# Reshaping a hollow magnetite shell: what happens to the demagnetising energy?

**Question.** A spherical Fe₃O₄ shell has outer radius $b$ = 50 nm and a concentric spherical cavity of radius $a$ = 30 nm. It is uniformly magnetised along $z$. I change one thing at a time: the cavity's size, its position, its shape, the shape of the outer surface, and finally the symmetry of both surfaces. Which way does the magnetostatic energy move, and by how much?

All I take for the material is an assumed magnetisation $M$ = 5 × 10⁵ A/m, so the energies below belong to this model. I use SI units, hold $\mathbf M$ uniform through every change, and count magnetostatic energy alone.

## The result I lean on

The shape function $D(\mathbf r)$ is 1 in the material and 0 elsewhere, with $D(\mathbf k)=\int D(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The sources of the demagnetising field are the charges $-\nabla\cdot\mathbf M$ in the volume and $\mathbf M\cdot\mathbf n$ on the surface. For uniform $\mathbf M$ the surface charges remain. In Fourier space the field is

$$\mathbf H(\mathbf k)=-\frac{\mathbf k\,(\mathbf k\cdot\mathbf M)}{k^2}\,D(\mathbf k).$$

Parseval's theorem turns $E=\frac{\mu_0}{2}\int H^2\,d^3r$, taken over all space, into

$$E=\frac{\mu_0V}{2}\,\mathbf M\cdot\mathsf N\cdot\mathbf M,\qquad N_{ij}=\frac1V\int\frac{d^3k}{(2\pi)^3}\,|D(\mathbf k)|^2\,\frac{k_ik_j}{k^2}.$$

Here $V$ is the volume of material, without the cavity. Three properties follow:

- $\mathsf N$ is symmetric.
- Its eigenvalues are positive, because $(\mathbf k\cdot\mathbf n)^2|D|^2$ cannot vanish almost everywhere for a body of finite volume.
- Its trace is 1, because $\int|D(\mathbf k)|^2d^3k/(2\pi)^3=\int D(\mathbf r)^2d^3r=V$.

The Brown–Morrish theorem then supplies an ellipsoid of equal volume with the same $\mathsf N$, hence the same energy for every direction of $\mathbf M$.

For bodies with a rotation axis I can see this directly. Let a solid spheroid have polar-to-equatorial axis ratio $\lambda$. Scaling each $k_i$ by its semi-axis makes $|D|^2$ isotropic, and an average over directions is left, with $u$ the cosine of the polar angle:

$$n(\lambda)=\int_0^1\frac{u^2\,du}{u^2+\lambda^2(1-u^2)}.$$

This is the spheroid's $N_{zz}$. It falls continuously from 1 to 0 as $\lambda$ runs from 0 to infinity, so every axial $N_{zz}$ between 0 and 1 has its spheroid. For $\lambda>1$ the integral is

$$n(\lambda)=\frac{1}{\lambda^2-1}\left[\frac{\lambda\,\operatorname{arcosh}\lambda}{\sqrt{\lambda^2-1}}-1\right].$$

Near the sphere, $n\approx\frac13-\frac{4}{15}(\lambda-1)$. I will use this slope for quick predictions.

## A rule for cavities

I build the hollow body from a solid outer ellipsoid with magnetisation $\mathbf M$ and a cavity-shaped body with $-\mathbf M$. Let $\mathsf N_o$ and $\mathsf N_c$ be the tensors of the two solid shapes, and $f$ the cavity's share of the enclosed volume.

A uniformly magnetised ellipsoid has the uniform internal field $-\mathsf N_o\mathbf M$. The cross energy is $-\mu_0\int(-\mathbf M)\cdot\mathbf H_o\,d^3r$ over the cavity, which equals $-\mu_0V_c\,\mathbf M\cdot\mathsf N_o\cdot\mathbf M$. Adding the two self-energies and dividing by the volume of material gives

$$\mathsf N=\frac{(1-2f)\,\mathsf N_o+f\,\mathsf N_c}{1-f}.$$

The cavity may have any shape and position inside the ellipsoid.

## Starting point

With two spherical surfaces, $\mathsf N_o=\mathsf N_c=\frac13\mathsf 1$, and the rule returns $\mathsf N=\frac13\mathsf 1$. The energy is $E=\mu_0M^2V/6$ = 134 eV, whatever the direction of $\mathbf M$.

I check this from the field itself:

- In the cavity the two uniform fields cancel.
- In the shell the field is $-\mathbf M/3$ plus that of a central dipole $-V_c\mathbf M$.
- Outside, it is the field of a dipole $V\mathbf M$.

Squaring and integrating over the shell and the exterior gives $\int H^2d^3r=VM^2/3$, as required.

## Change 1: widen the cavity

The cavity radius goes from 30 nm to 40 nm, still concentric.

**Reasoning.** The body is still isotropic, so $N_{zz}$ must stay at $\frac13$. A thinner shell has the same energy per volume of material. The total energy falls because material is removed, in proportion to $1-f$.

**Calculation.** The cavity share rises from 0.216 to 0.512. The energy falls from 134 eV to 83.5 eV, a factor of 0.622. The density stays at 5.24 × 10⁴ J/m³.

## Change 2: push the cavity off centre

I move the original cavity by $d$ = 15 nm. It still fits, since $a+d<b$.

**Reasoning.** One wall becomes thin and the other thick, which tempts me to expect an easy axis. But the cavity interacts with the uniform field of the solid outer sphere, and a uniform field does not register where the cavity sits. I predict no change in any component of $\mathsf N$.

**Calculation.** For a shift along $\mathbf M$, the cavity wall carries charge $-M\cos\theta$ in the potential $Mz/3$, with $z=d+a\cos\theta$. The cross energy is

$$\mu_0\int_{-1}^{1}(-M\cos\theta)\,\frac{M(d+a\cos\theta)}{3}\,2\pi a^2\,d(\cos\theta)=-\frac{\mu_0V_cM^2}{3}.$$

The term in $d$ integrates to zero. The energy stays at 134 eV, and the equivalent ellipsoid is still a sphere.

## Change 3: stretch the cavity

I return the cavity to the centre and stretch it along $z$ to an axis ratio $\lambda$ = 1.5, at fixed cavity volume. Its polar semi-axis is now 39.3 nm, inside the outer sphere.

**Reasoning.** The cross energy depends on the cavity's volume alone, so it does not move. The cavity's self-energy falls for $\mathbf M$ along its long axis. Therefore $N_{zz}$ must fall, and $z$ becomes the easy axis. The rule reduces to

$$N_{zz}-\frac13=\frac{f}{1-f}\left[n(\lambda)-\frac13\right].$$

The slope at the sphere suggests a drop of about 0.0367.

**Calculation.** The full integral gives $n(\lambda)$ = 0.233, and hence $N_{zz}$ = 0.306, a drop of 0.0276. The linear estimate had the right sign but was too large.

The trace fixes $N_{xx}=N_{yy}=(1-N_{zz})/2$ = 0.347. Turning $\mathbf M$ from $z$ to $x$ costs

$$E_x-E_z=\frac34\,\mu_0M^2V\left(\frac13-N_{zz}\right),$$

which is 16.7 eV. A solid spheroid of equal magnetic volume and axis ratio 1.11 has the same tensor. The shell thus behaves as a slightly elongated solid body, although its outer surface is a sphere.

## Change 4: stretch the outer surface

Now the cavity is a centred sphere, and the outer surface is stretched along $z$ to an axis ratio $\lambda_o$ = 1.1, at fixed enclosed volume.

**Reasoning.** My first impulse is that an elongated body prefers its long axis. The rule makes me look again:

$$N_{zz}-\frac13=\frac{1-2f}{1-f}\left[n(\lambda_o)-\frac13\right].$$

Stretching lowers the self-energy of the solid outer body. It also weakens that body's field in the cavity, so the negative cross energy shrinks in magnitude. The first effect has weight 1 and the second $2f$. They balance at $f=\frac12$, which for this shell means a cavity radius of 39.7 nm. Below it, $N_{zz}$ should fall; above it, $N_{zz}$ should rise.

For the cavity of 30 nm the slope predicts a change of −0.0193. For a cavity of 45 nm it predicts 0.0451, with the opposite sign.

**Calculation.** The outer shape has $n(\lambda_o)$ = 0.3083. The results are:

- **Cavity of 30 nm:** $N_{zz}$ = 0.315, and $E_x-E_z$ = 11.0 eV. The long axis is easy.
- **Cavity of 45 nm:** $N_{zz}$ = 0.376, and $E_x-E_z$ = −8.83 eV. The long axis is hard.

The larger cavity still fits, because the equatorial semi-axis of the outer surface is 48.4 nm.

The reversal surprised me, so I check it through $E=-\frac{\mu_0}{2}\int\mathbf M\cdot\mathbf H\,d^3r$. In the material the field is that of the solid spheroid plus that of a central dipole $-V_c\mathbf M$. Averaging its $z$ component over the shell gives

$$N_{zz}=n(\lambda_o)+\frac{f}{1-f}\int_0^1(3u^2-1)\,\ln\frac{1}{\sqrt{1-u^2+u^2/\lambda_o^2}}\,du.$$

For the larger cavity this also yields 0.376. The dipole term, which raises $N_{zz}$, outweighs the benefit of the longer outer surface.

The plot below shows $N_{zz}$ and $N_{xx}$ against the radius of the centred spherical cavity, with the axis ratio of the outer surface held at $\lambda_o$ = 1.1 and its enclosed volume at that of a sphere of radius 50 nm. The curves cross at $\frac13$ when the cavity radius is 39.7 nm. To the left of the crossing $N_{zz}$ is the smaller and the long axis is easy; to the right the order is reversed, and the gap widens quickly as the shell thins.

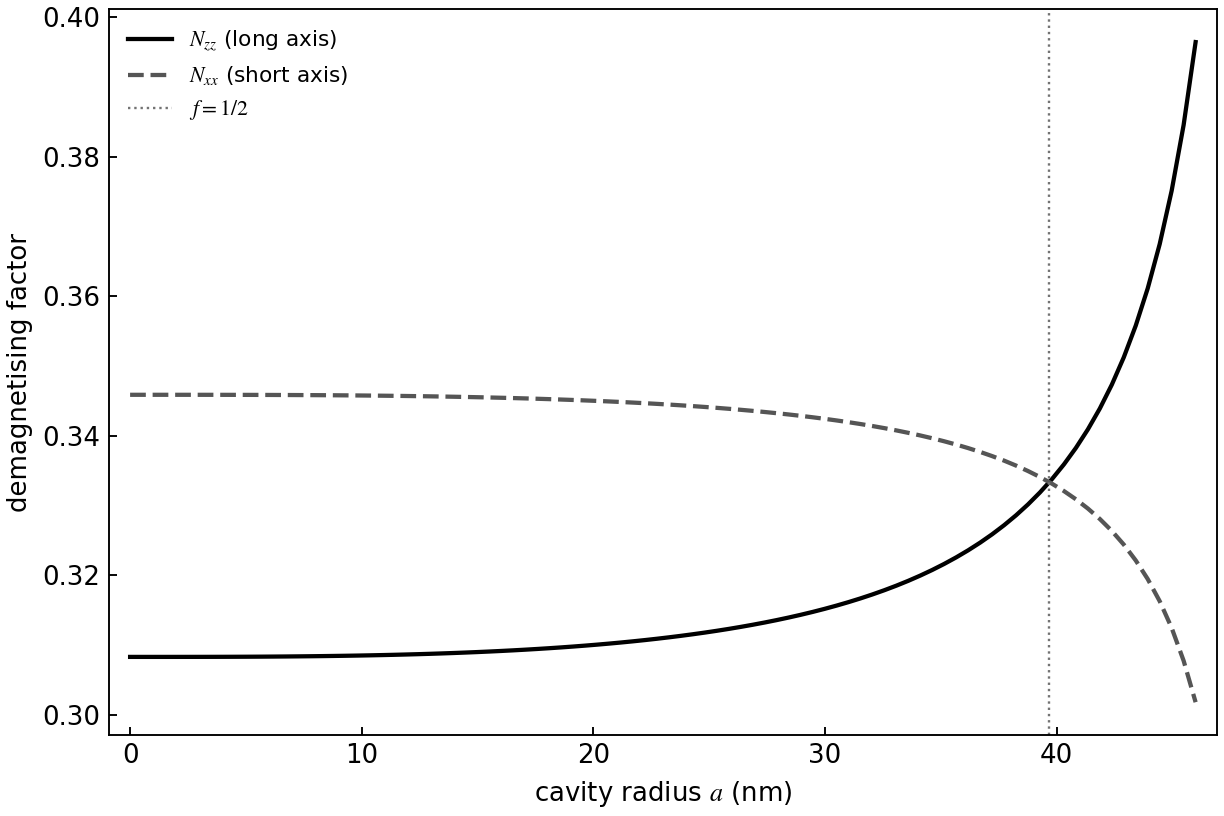

## Change 5: make both surfaces cubic

I replace the original spheres by concentric, parallel cubes of edges $2b$ and $2a$. The outer body is no longer an ellipsoid, so I leave the cavity rule and return to the Fourier form.

**Reasoning.** Exchanging two cube axes leaves $|D(\mathbf k)|^2$ unchanged, so the three diagonal elements are equal. Reflecting one axis reverses the sign of the off-diagonal integrands that contain it, so those elements vanish. With trace 1, $\mathsf N=\frac13\mathsf 1$ again. Corners and edges create no preferred direction in this uniform state. The energy rises solely through the volume of material, by $6/\pi$.

**Calculation.** The energy becomes 256 eV, a factor of 1.91. As a check on the symmetry argument I take a solid cube of unit edge, with charges $\pm M$ on two opposite faces. Summing their Coulomb interactions gives

$$N_{zz}=\frac2\pi\int_0^1\!\!\int_0^1(1-u)(1-v)\left[\frac{1}{\sqrt{u^2+v^2}}-\frac{1}{\sqrt{1+u^2+v^2}}\right]du\,dv,$$

where $u$ and $v$ are now separations within the face plane. The integral evaluates to 0.3333, in agreement with $\frac13$.

## Answer in one table

Each energy ratio compares the body after and before the stated change, with $\mathbf M$ along $z$.

| Change | $N_{zz}$ after | Energy ratio |
|---|---|---|
| Cavity widened to 40 nm | 1/3 | 0.622 |
| Cavity shifted by 15 nm | 1/3 | 1 |
| Cavity stretched | 0.306 | 0.917 |
| Outer surface stretched, cavity 30 nm | 0.315 | 0.946 |
| Outer surface stretched, cavity 45 nm | 0.376 | 1.13 |
| Both surfaces cubic | 1/3 | 1.91 |

Size and position of a spherical cavity leave the spherical shell isotropic. Stretching either surface alone creates an axis, and for the outer surface the cavity's volume share decides whether that axis is easy or hard.